## Line absorption measured with a Doppler-broadened lamp

A resonance lamp sends light through a plasma that contains absorbing atoms, and a detector records the whole transmitted line. Lamp line and absorption line have comparable widths, so each part of the lamp line meets a different absorption coefficient. The derivation below expresses the fractional loss of signal through the optical depth at line centre and the ratio of the two widths. It then inverts this relation to obtain the density of the absorbing atoms.

### Premises and conventions

1. The absorbing atoms have mass $M$, a Maxwellian velocity distribution of temperature $T_a$ and no drift. Their density $n$ in the lower level of the line is uniform over the path length $L$.
2. The sublevels of the lower level are equally populated and the upper level is empty, so that there is no stimulated emission.
3. Doppler shifts, taken to first order in velocity over $c$, are the sole cause of line width. Factors of $\nu$ outside the line profile are set to their value at the centre frequency $\nu_0=c/\lambda_0$.
4. The lamp emits one isolated line of the same transition. Its emitting atoms have mass $M$, temperature $T_s$ and no drift, and the light is not reabsorbed inside the lamp.
5. The detector responds equally to all frequencies in the line. Light emitted by the plasma itself has been subtracted from the signal.

With $S_0$ the signal without absorbers and $S$ the signal with them, the fractional absorption is

$$A=\frac{S_0-S}{S_0}.$$

All widths are $1/e$ half-widths of Gaussian profiles in frequency.

### The Doppler profile

Let $v$ be the velocity component of an atom along the beam. Its Maxwellian distribution is

$$f(v)=\frac{1}{\sqrt{\pi}\,v_a}\,e^{-v^2/v_a^2},\qquad v_a=\sqrt{\frac{2k_BT_a}{M}} .$$

An atom with velocity $v$ absorbs light of laboratory frequency $\nu=\nu_0(1+v/c)$. Hence $v=\lambda_0(\nu-\nu_0)$ and $dv=\lambda_0\,d\nu$. The fraction of atoms that absorb per unit frequency is therefore

$$\phi(\nu)=\lambda_0 f\big(\lambda_0(\nu-\nu_0)\big)=\frac{1}{\sqrt{\pi}\,w_a}\,e^{-(\nu-\nu_0)^2/w_a^2},\qquad w_a=\frac{v_a}{\lambda_0}.$$

Its integral over frequency is 1.

The same argument applies to the emitting atoms of the lamp. Their line has the Gaussian shape $e^{-(\nu-\nu_0)^2/w_s^2}$ with $w_s=\lambda_0^{-1}\sqrt{2k_BT_s/M}$. The width ratio, source over absorber, is

$$q=\frac{w_s}{w_a}=\sqrt{\frac{T_s}{T_a}} .$$

### The absorption coefficient

Let $A_{ul}$ be the spontaneous emission rate of the transition, and let $g_u$ and $g_l$ be the statistical weights of its upper and lower levels. The coefficients $B_{lu}$ and $B_{ul}$ multiply the spectral energy density $\rho_\nu$ to give the rates of absorption and stimulated emission. They are properties of the atom, so they can be found from thermal equilibrium, where upward and downward rates balance:

$$n_lB_{lu}\rho_\nu=n_u\left(A_{ul}+B_{ul}\rho_\nu\right).$$

The Boltzmann ratio $n_l/n_u=(g_l/g_u)e^{h\nu/k_BT}$ then gives

$$\rho_\nu=\frac{A_{ul}}{(g_l/g_u)B_{lu}\,e^{h\nu/k_BT}-B_{ul}} .$$

Planck's law states that

$$\rho_\nu=\frac{8\pi h\nu^3}{c^3}\,\frac{1}{e^{h\nu/k_BT}-1}.$$

The two expressions agree at every temperature if and only if

$$\frac{g_l}{g_u}B_{lu}=B_{ul}=\frac{c^3}{8\pi h\nu^3}\,A_{ul} .$$

Now consider the beam in the plasma. A beam of spectral intensity $I_\nu$ has spectral energy density $I_\nu/c$. Each absorption removes the energy $h\nu$, so

$$\frac{dI_\nu}{dz}=-h\nu\,nB_{lu}\,\phi(\nu)\,\frac{I_\nu}{c}\equiv-k(\nu)I_\nu .$$

Inserting $B_{lu}$ and setting the slowly varying prefactor to its value at line centre gives

$$k(\nu)=\frac{\lambda_0^2}{8\pi}\,\frac{g_u}{g_l}\,A_{ul}\,n\,\phi(\nu).$$

At line centre $\phi(\nu_0)=1/(\sqrt\pi\,w_a)=\lambda_0/(\sqrt\pi\,v_a)$. The optical depth at line centre is consequently

$$t=k(\nu_0)L=\sigma_0 nL,\qquad \sigma_0=\frac{\lambda_0^3}{8\pi^{3/2}v_a}\,\frac{g_u}{g_l}\,A_{ul} .$$

### The absorption as an average over the lamp line

Measure frequency from line centre in units of the absorber width, $x=(\nu-\nu_0)/w_a$. The optical depth at $x$ is $t\,e^{-x^2}$, and the lamp line is proportional to $e^{-x^2/q^2}$. Since $k$ is uniform along the path, integrating $dI_\nu/dz=-kI_\nu$ multiplies the intensity at $x$ by $\exp(-t\,e^{-x^2})$.

Define the average over the normalised lamp line,

$$\langle F\rangle=\frac{1}{q\sqrt\pi}\int_{-\infty}^{\infty}e^{-x^2/q^2}F(x)\,dx,\qquad \langle1\rangle=1,$$

and write $G(x)=e^{-x^2}$. The detector integrates over the line, so $S/S_0=\langle e^{-tG}\rangle$ and

$$A(t,q)=\left\langle1-e^{-tG}\right\rangle
=\frac{1}{q\sqrt\pi}\int_{-\infty}^{\infty}e^{-x^2/q^2}\left[1-\exp\!\left(-t\,e^{-x^2}\right)\right]dx .$$

### The series

At each $x$ the exponential series gives

$$1-e^{-tG}=\sum_{m=1}^{\infty}\frac{(-1)^{m+1}t^m}{m!}\,G^m .$$

The average of each power is a Gaussian integral:

$$\langle G^m\rangle=\frac{1}{q\sqrt\pi}\int_{-\infty}^{\infty}e^{-(m+1/q^2)x^2}dx
=\frac{1}{q\sqrt\pi}\sqrt{\frac{\pi}{m+1/q^2}}=\frac{1}{\sqrt{1+mq^2}} .$$

Sum and integral may be interchanged by Fubini's theorem if the sum of the averaged absolute values is finite. This holds for every finite $t\ge0$, because $0\le G\le1$ implies

$$\sum_{m=1}^{\infty}\frac{t^m}{m!}\langle G^m\rangle\le\sum_{m=1}^{\infty}\frac{t^m}{m!}=e^t-1 .$$

The fractional absorption is therefore

$$\boxed{A(t,q)=\sum_{m=1}^{\infty}\frac{(-1)^{m+1}\,t^m}{m!\,\sqrt{1+mq^2}}}$$

**Truncation.** Let $b_m=t^m/(m!\sqrt{1+mq^2})$. For $t>0$ the ratio of successive terms satisfies

$$\frac{b_{m+1}}{b_m}=\frac{t}{m+1}\sqrt{\frac{1+mq^2}{1+(m+1)q^2}}<\frac{t}{m+1}.$$

If the sum stops after $N$ terms with $N+2\ge t$, the omitted terms alternate in sign and decrease in magnitude to zero. The error is then smaller than $b_{N+1}$.

### Limits and the effect of the lamp width

**Narrow lamp line.** The terms of the series are bounded in magnitude by $t^m/m!$ for all $q$, so the limit $q\to0$ may be taken term by term:

$$A(t,0)=\sum_{m=1}^{\infty}\frac{(-1)^{m+1}t^m}{m!}=1-e^{-t}.$$

This is the absorption of monochromatic light at line centre.

**Small optical depth.** For $y\ge0$ the inequalities $y-y^2/2\le1-e^{-y}\le y$ hold. With $y=tG$, averaging gives

$$\frac{t}{\sqrt{1+q^2}}-\frac{t^2}{2\sqrt{1+2q^2}}\le A\le\frac{t}{\sqrt{1+q^2}} .$$

The linear law $A=t/\sqrt{1+q^2}$ thus overestimates the absorption by at most

$$\frac{t}{2}\sqrt{\frac{1+q^2}{1+2q^2}}\le\frac t2$$

as a fraction of the linear value.

**Dependence on lamp width.** The substitution $x=qu$ moves $q$ out of the lamp profile:

$$A(t,q)=\frac{1}{\sqrt\pi}\int_{-\infty}^{\infty}e^{-u^2}\left[1-\exp\!\left(-t\,e^{-q^2u^2}\right)\right]du .$$

For $t>0$ and $u\ne0$ the bracket decreases as $q$ grows. A broader lamp line is therefore absorbed less at the same optical depth. Since $A$ also increases with $t$, as shown next, a given measured absorption corresponds to a larger optical depth when the lamp line is broader.

### From absorption to density

Differentiation under the average is justified because $G$ and $G^2$ are bounded. It gives

$$\frac{\partial A}{\partial t}=\langle G\,e^{-tG}\rangle>0,\qquad
\frac{\partial^2A}{\partial t^2}=-\langle G^2e^{-tG}\rangle<0 .$$

As $t\to\infty$, $e^{-tG}$ tends to zero at every $x$ and stays below 1. Dominated convergence then gives $A\to1$. So $A$ rises continuously from 0 towards 1, and each measured value $0<A_{\rm obs}<1$ belongs to exactly one optical depth $t_*$.

A lower bound for $t_*$ follows from Jensen's inequality. The function $1-e^{-ty}$ is concave in $y$, hence

$$A(t,q)\le1-e^{-t\langle G\rangle}=1-\exp\!\left(-\frac{t}{\sqrt{1+q^2}}\right).$$

Setting $t=t_*$ and solving for $t_*$ gives

$$t_*\ge t_0\equiv-\sqrt{1+q^2}\,\ln(1-A_{\rm obs}) .$$

This bound is a suitable start for Newton's iteration,

$$t_{j+1}=t_j+\frac{A_{\rm obs}-A(t_j,q)}{A'(t_j,q)},\qquad
A'(t,q)=\sum_{m=0}^{\infty}\frac{(-1)^m\,t^m}{m!\,\sqrt{1+(m+1)q^2}} ,$$

where the prime denotes $\partial/\partial t$ and the series is the termwise derivative of the absorption series.

The iteration converges from below. If $t_j\le t_*$, then $A(t_j,q)\le A_{\rm obs}$, so $t_{j+1}\ge t_j$. A concave function lies below its tangents, which gives

$$A_{\rm obs}=A(t_*,q)\le A(t_j,q)+A'(t_j,q)(t_*-t_j),$$

and hence $t_{j+1}\le t_*$. The iterates increase and are bounded, so their steps tend to zero. Since $A'$ is bounded by $A'(0,q)$, the difference $A_{\rm obs}-A(t_j,q)=A'(t_j,q)(t_{j+1}-t_j)$ also tends to zero. The limit is therefore $t_*$.

The density in the lower level is

$$n=\frac{t_*}{\sigma_0L} .$$

If the reading changes by a small amount $\delta A$ while the temperatures and line parameters stay fixed, then to first order

$$\frac{\delta n}{n}=\frac{\delta A}{t_*A'(t_*,q)} .$$

### Numerical illustration: oxygen atoms and a vacuum-ultraviolet lamp

Oxygen atoms of mass 16 amu are probed over a path of 10 cm. The gas temperature is 400 K, the temperature of the emitting atoms in the lamp is 900 K, and the measured fractional absorption is 0.45. The resonance line is represented by a model line with assumed wavelength 130 nm, assumed emission rate $A_{ul}$ = 3 × 10⁸ s$^{-1}$ and assumed weight ratio $g_u/g_l$ = 0.6. The density obtained is that of this model, and it counts atoms in the lower level of the line.

**Widths and cross-section.** The temperatures give $q$ = 1.50. The thermal speed is $v_a$ = 645 m/s, the absorber width is $w_a$ = 4.96 × 10⁹ s$^{-1}$, and the cross-section at line centre is $\sigma_0$ = 1.38 × 10⁻¹³ cm$^2$.

**Optical depth.** Jensen's bound gives the starting value $t_0$ = 1.078. There the series yields $A$ = 0.4103 and $A'$ = 0.2511, so the first Newton step leads to $t_1$ = 1.236. The converged root is

$$t_*=\ $$ 1.245.

At this optical depth the first eight terms of the series sum to 0.45000. The truncation bound $b_9$ is 4.3 × 10⁻⁶.

**Density.** Division by $\sigma_0L$ gives $n$ = 9.04 × 10¹¹ cm$^{-3}$. A change of 0.01 in the measured absorption changes this density by 3.6 percent to first order.

The next table evaluates the same reading with three width ratios, while the gas temperature and hence $\sigma_0$ are held fixed.

| Width ratio $q$ | Optical depth $t_*$ | Density $n$ (cm$^{-3}$) |
|---|---|---|
| 0 (monochromatic) | 0.598 | 4.34 × 10¹¹ |
| 1 (equal widths) | 0.892 | 6.48 × 10¹¹ |
| 1.50 (this lamp) | 1.25 | 9.04 × 10¹¹ |

The inferred density rises with the width ratio, as derived above. Treating this lamp as monochromatic would give 0.480 times the density obtained with its Doppler width.

The fractional absorption $A$ is plotted against the optical depth $t$ at line centre for the fixed width ratios $q$ = 0, 1 and 1.50. The horizontal line marks the measured value 0.45, and it meets the curves at the three optical depths $t_*$ of the table. The crossing moves to larger $t$ as the lamp line broadens.

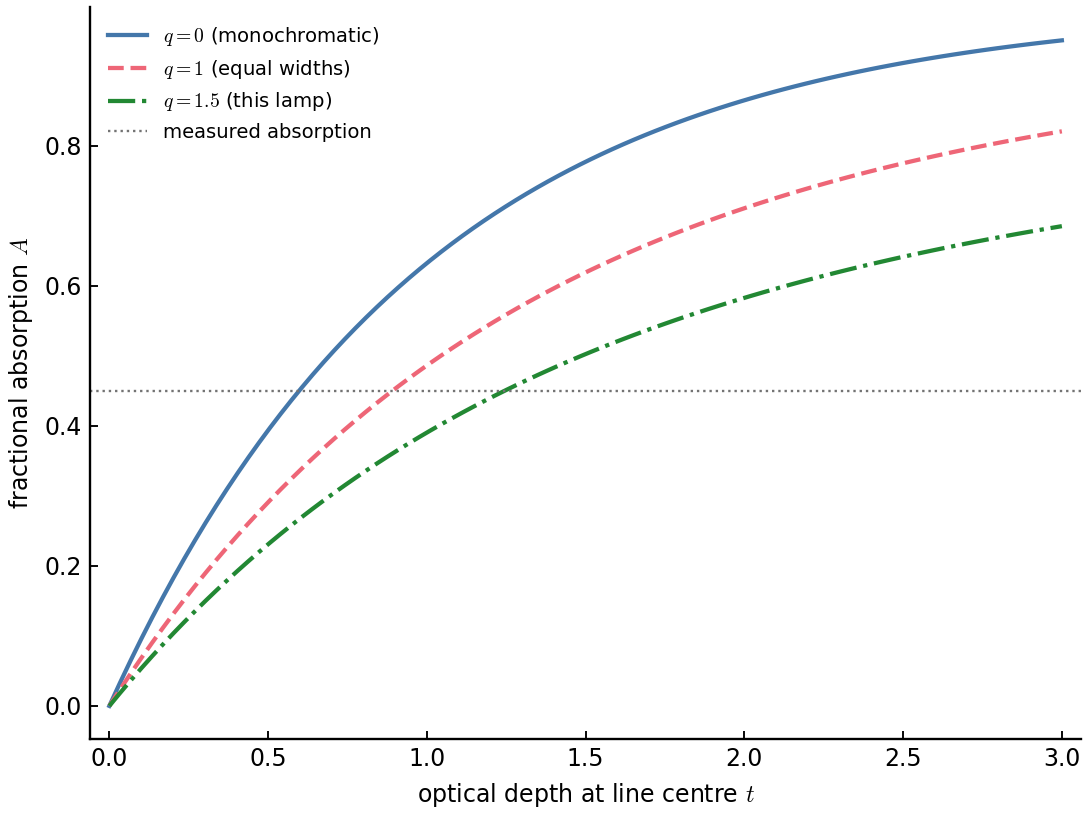

